Dear colleague,

A crystal face roughens when its stiffness falls to a value fixed by the temperature and the layer spacing. I derive that value here, with the laws on either side of it and the sample size, miscut and pressure at which you cross from one regime to the next.

1. Model and dimensional analysis

Let h(r) be the height of an interface without overhangs, d the layer spacing and k Boltzmann's constant. I assume thermal equilibrium, small slopes and the energy

H = ∫d²r [½Γ₀|∇h|² − V cos(2πh/d)],   (1)

with a short-distance cutoff a. Here Γ₀ is the bare stiffness and V > 0 the lattice potential. The symbol Γ is reserved for the stiffness at long distances: a rough face of mean slope u has the free energy f(u) = γ + ½Γu² + … per projected area.

Measure h in units of d, r in units of a and H in units of kT. The two terms acquire the coefficients π/(2x₀) and y₀/(2π), where

x₀ = πkT/(Γ₀d²),   y₀ = 2πVa²/(kT).   (2)

The cutoff drops out of x₀ because a lateral rescaling leaves the gradient term unchanged in two dimensions. Your conditions add three more numbers: L/a for a sample of size L, ua/d for a miscut u, and Δp·da²/(kT) for an excess pressure Δp in the crystal, which adds −Δp·h to the energy per area.

2. No lattice potential

For V = 0, equipartition gives the heights the spectral density kT/(Γ₀q²) at wave number q. I define the cutoff by weighting this with qaK₁(qa), which tends to 1 at small q; K₁ and J₀ denote the modified and ordinary Bessel functions. The mean square height difference G(r) = ⟨[h(r) − h(0)]²⟩ is then

G = [kT/(πΓ₀)] ∫₀^∞ dq aK₁(qa)[1 − J₀(qr)] = [x₀d²/(2π²)] ln(1 + r²/a²).   (3)

The logarithm is (r/a)² − ½(r/a)⁴ + … for r ≪ a, and 2 ln(r/a) + (a/r)² + … for r ≫ a.

On an infinite face the mean of cos(2πh/d) vanishes. Since h is Gaussian, the correlation of two such cosines a distance r apart is

½ exp(−2π²G/d²) = ½(1 + r²/a²)^(−x₀).

The decay as r^(−2x₀) says that the lattice potential has scaling dimension x₀. At the scale r = a·e^ℓ the area of a block has grown by e^(2ℓ) and the averaged cosine has shrunk by e^(−x₀ℓ), so the effective potential is y = y₀e^((2−x₀)ℓ). A weak potential dies out for x₀ > 2 and grows for x₀ < 2.

3. Weak potential, large x₀

Tilt the face by u. To second order in V, the correlation above changes the free energy per area by

δf = −[V²/(4kT)] ∫d²r J₀(2πur/d)(1 + r²/a²)^(−x₀).   (4)

Expand the Bessel function as 1 − (πur/d)² and write x∞ = πkT/(Γd²). With σ = r/a and x₀ > 2, the term in u² gives

1/x∞ − 1/x₀ = (y₀²/4) ∫₀^∞ dσ σ³(1 + σ²)^(−x₀) = y₀²/[8(x₀ − 1)(x₀ − 2)].   (5)

The lattice stiffens the face. At large x₀ the relative gain is [y₀²/(8x₀)](1 + 3/x₀ + …). Near x₀ = 2 the shift is x∞ − x₀ ≈ −y₀²/[2(x₀ − 2)], which becomes comparable with x₀ − 2 itself at x₀ − 2 ≈ y₀. This is the crossover into the critical region.

4. Pinned face, small x₀

For T → 0 at fixed Γ₀ and V, we minimise (1). A step of one layer, crossed along the coordinate z, obeys Γ₀h″ = (2πV/d) sin(2πh/d). Its profile is h = (2d/π) arctan(e^(z/ξ)), and for ξ ≫ a its width ξ and energy per length β are

ξ = [d/(2π)](Γ₀/V)^(1/2) = a/(2x₀y₀)^(1/2),   β = (4d/π)(Γ₀V)^(1/2).

Their product is βξ = 2kT/(πx₀).

At finite x₀ < 2 and y₀ → 0, the effective potential y reaches 1 at a length proportional to y₀^(−1/(2−x₀)). The exponent 1/(2 − x₀) = ½ + x₀/4 + … reproduces ξ ∝ V^(−1/2) and supplies the leading thermal correction. It diverges at x₀ = 2.

5. The critical region

In the integral of (5), a shell dℓ at σ = e^ℓ ≫ 1 contributes (y²/4)dℓ. Letting x change with scale as well gives d(1/x)/dℓ = y²/4 and dy/dℓ = (2 − x)y. To lowest order in X = x − 2 and y,

dX/dℓ = −y²,   dy/dℓ = −Xy.   (6)

I adopt (6) as the flow of the model from here on. It conserves C = X² − y². If the initial value X₀ = x₀ − 2 exceeds y₀, then y → 0 and X → √C, and the face is rough. If X₀ < y₀, then y ends by growing, and the face is pinned. The roughening temperature T_R is therefore set by X₀ = y₀, where X and y both flow to zero. Thus x∞ = 2, or

Γ(T_R) = πkT_R/(2d²).   (7)

Put t = (T − T_R)/T_R, and assume that Γ₀ and y₀ are independent of temperature near T_R. Then X₀ = y₀ + (2 + y₀)t and

C = bt(1 + t/τ),   b = 2y₀(2 + y₀),   τ = 2y₀/(2 + y₀).

For 0 < t ≪ τ we have x∞ ≈ 2 + (bt)^(1/2). For t ≫ τ we have √C ≈ X₀ − y₀²/(2X₀), the shift found in section 3. The two regimes meet at t ≈ τ.

At T_R the solution of (6) is X = y = y₀/(1 + y₀ℓ). By (3), each interval dℓ adds (d²/π²)x dℓ to G. Inserting the running x and integrating gives, up to a constant,

G = (2d²/π²) ln(r/a) + (d²/π²) ln[1 + y₀ ln(r/a)].   (8)

The coefficient of ln(r/a) crosses over from (2 + y₀)d²/π² to 2d²/π² around r = a·e^(1/y₀). The limiting coefficient and the ratio Γ(T_R)d²/(kT_R) contain none of Γ₀, V and a, and in this sense they are universal.

Above T_R, with s = √C and tanh θ = s/X₀, the solution is

X = s coth(sℓ + θ).   (9)

For a small argument, X ≈ 1/m + Cm/3 with m = ℓ + θ/s, and θ/s → 1/y₀ as t → 0, which recovers the flow at T_R. For a large argument, X ≈ s[1 + 2e^(−2θ)(r/a)^(−2s)]. The approach to the limiting stiffness changes from logarithmic to a power law where the argument is about 1.

6. The step free energy below T_R

For −τ < t < 0 put ω² = −C, so that dX/dℓ = −(X² + ω²). I define ξ as the scale at which X reaches −1. Integration gives

ln(ξ/a) = [arctan(X₀/ω) + arctan(1/ω)]/ω.   (10)

For small |t| this is π/ω − 1/X₀ − 1 + O(ω²). Substituting ω² = b|t|(1 − |t|/τ) yields

ln(ξ/a) = c/|t|^(1/2) − 1/y₀ − 1 + c|t|^(1/2)/(2τ) + O(t),   c = π/√b.   (11)

Stopping at another fixed negative X would change the constant term and leave c as it is.

Coarse-graining preserves the free energy of a step. At the scale ξ the couplings are x = 1 and y = (1 + ω²)^(1/2), which tends to 1, and ξ is the remaining lateral length. Dimensional analysis then gives β = BkT/ξ, where the pure number B tends to a constant as t → 0. Hence

β ∝ exp[−c√T_R/(T_R − T)^(1/2)].   (12)

The step free energy vanishes at T_R together with all its temperature derivatives. The power ½ is independent of the bare parameters, while c depends on y₀.

7. The crystal shape

Take a macroscopic crystal, with the limit Δp → 0 preceding t → 0. Model (1) is isotropic in the plane, so the slope u depends on the distance ρ from the centre of the face. The Euler–Lagrange equation of ∫d²r [f − Δp·h] is (1/ρ)d(ρf′)/dρ = Δp, with f′ = df/du. Its solution regular at the centre is f′(u) = ½Δp·ρ.

Below T_R the steps have density u/d, so f = γ + βu/d + …. The slope then stays zero out to the facet radius 2β/(dΔp), which vanishes as in (12), and the curvature at the centre is zero.

Above T_R we have f′ = Γu at small slope, so each principal curvature at the centre is

κ = Δp/(2Γ) = [Δp·d²/(πkT_R)][1 + ½(bt)^(1/2) + O(t)].   (13)

Wulff's theorem for a free crystal in equilibrium gives Δp = 2γ/z₀, where z₀ is the distance from the crystal's centre to the face. The reduced curvature κz₀kT_R/(γd²) therefore jumps from 0 to 2/π at T_R, whatever the bare parameters, and then rises as a square root.

8. Numbers for the Ising (001) interface

Take spins ±1 on a simple cubic lattice of spacing d with nearest-neighbour coupling ε, so that a broken bond costs 2ε. I assume that (1) describes its (001) interface. I take T_R = 0.54 T_c as given and assume the round value kT_c = 4.5 ε for the bulk critical point. Then kT_R = 2.43 ε, and (7) gives Γ(T_R) = 3.82 ε/d². At T_R, each tenfold increase of a large r adds 0.467 d² to G.

At low temperature, treat a step along a cube axis as a line without overhangs between flat terraces. Each unit of its length costs 2ε, and a kink of n spacings costs a further 2ε|n|. Summing the Boltzmann factors over all integers n gives

βd = 2ε − kT ln coth[ε/(kT)] = 2ε − 2kT e^(−2ε/(kT)) − ….

This step free energy falls to half its T = 0 value at 0.675 T_R. The expression reaches zero at 0.934 T_R, so it cannot be continued to the transition, where (12) applies.

For laboratory units, read the up spins as the atoms of a model metal grain, with assumed values ε = 35 meV, d = 0.25 nm, a = d and y₀ = 0.5. The numbers that follow belong to this model. They are T_R = 987 K, Γ(T_R) = 0.342 N/m, b = 2.50, τ = 0.400 and c = 1.99. Below T_R:

|t| = 0.10: ln(ξ/a) = 3.89 by (10) and 4.07 by (11); ξ = 12 nm
|t| = 0.05: ln(ξ/a) = 6.35 by (10) and 6.44 by (11); ξ = 140 nm
|t| = 0.02: ln(ξ/a) = 11.4 by (10) and 11.4 by (11); ξ = 2.1 × 10⁴ nm
|t| = 0.01: ln(ξ/a) = 17.1 by (10) and 17.1 by (11); ξ = 6.6 × 10⁶ nm

The lengths come from (10). In the limit Δp → 0, equation (13) gives Δp/κ = 0.685 N/m just above T_R. In the same limit at t = 0.01, with x∞ = 2 + √C, the ratio κ/Δp is larger by 6.9 percent.

9. The crossover window set by size, miscut and pressure

Each of your conditions stops the flow at a length Λ. For a finite sample Λ = L. For a miscut face the Bessel function in (4) cuts off the integral at Λ = d/(2πu). The pressure variable grows as e^(2ℓ) and reaches 1 at Λ = [kT/(dΔp)]^(1/2). The shortest of the three lengths applies.

Put λ = ln(Λ/a). On the cold side the crossover lies at ξ = Λ, and on the warm side it lies where the argument in (9) equals 1. For large λ, equations (11) and (9) give

|t|(cold) ≈ π²/[b(λ + 1 + 1/y₀)²],   t(warm) ≈ 1/[b(λ + 1/y₀)²].   (14)

Both widths shrink as 1/λ², and their ratio tends to π². For the model grain, with Λ evaluated at T_R, I solve (10) for the cold crossover and put its estimate from (14) in brackets. The warm crossover comes from (14).

Size L = 1000 nm: 33 K (31 K) below T_R and 3.7 K above.
Miscut u = 0.001, Λ = 39.8 nm: 69 K (60 K) below and 7.9 K above.
Pressure 100 kPa, Λ = 23.3 nm: 80 K (69 K) below and 9.2 K above.

At T_R itself, the stiffness you would find on the scale Λ falls short of (7) by the fraction X/(2 + X), with X = y₀/(1 + y₀λ). This is 4.6 percent for the size limit and 7.1 percent for the pressure limit.

The plot below shows the two crossover temperatures against Λ for the model grain, with y₀ = 0.5 and a = 0.25 nm, and marks the lengths set by your three conditions. The window between the pinned face underneath and the rough face above lies mostly on the cold side of T_R and closes only logarithmically as Λ grows. The estimate (14) makes the cold side too narrow at small Λ and approaches the solution of (10) at large Λ.

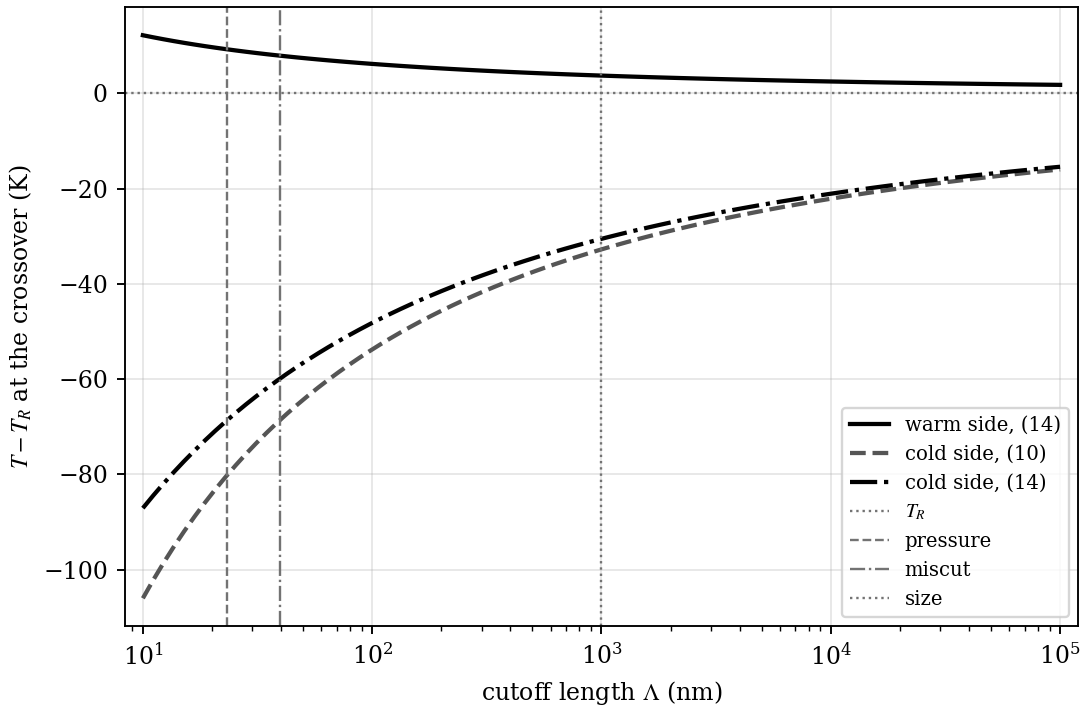

With all three conditions present, the pressure sets the window. To halve its cold-side width according to (14), you must raise λ + 1 + 1/y₀ by a factor √2. All three lengths must then be at least 530 nm. The size L already meets this bound, but you must lower Δp by a factor of 510 and reduce the miscut to at most 7.5 × 10⁻⁵.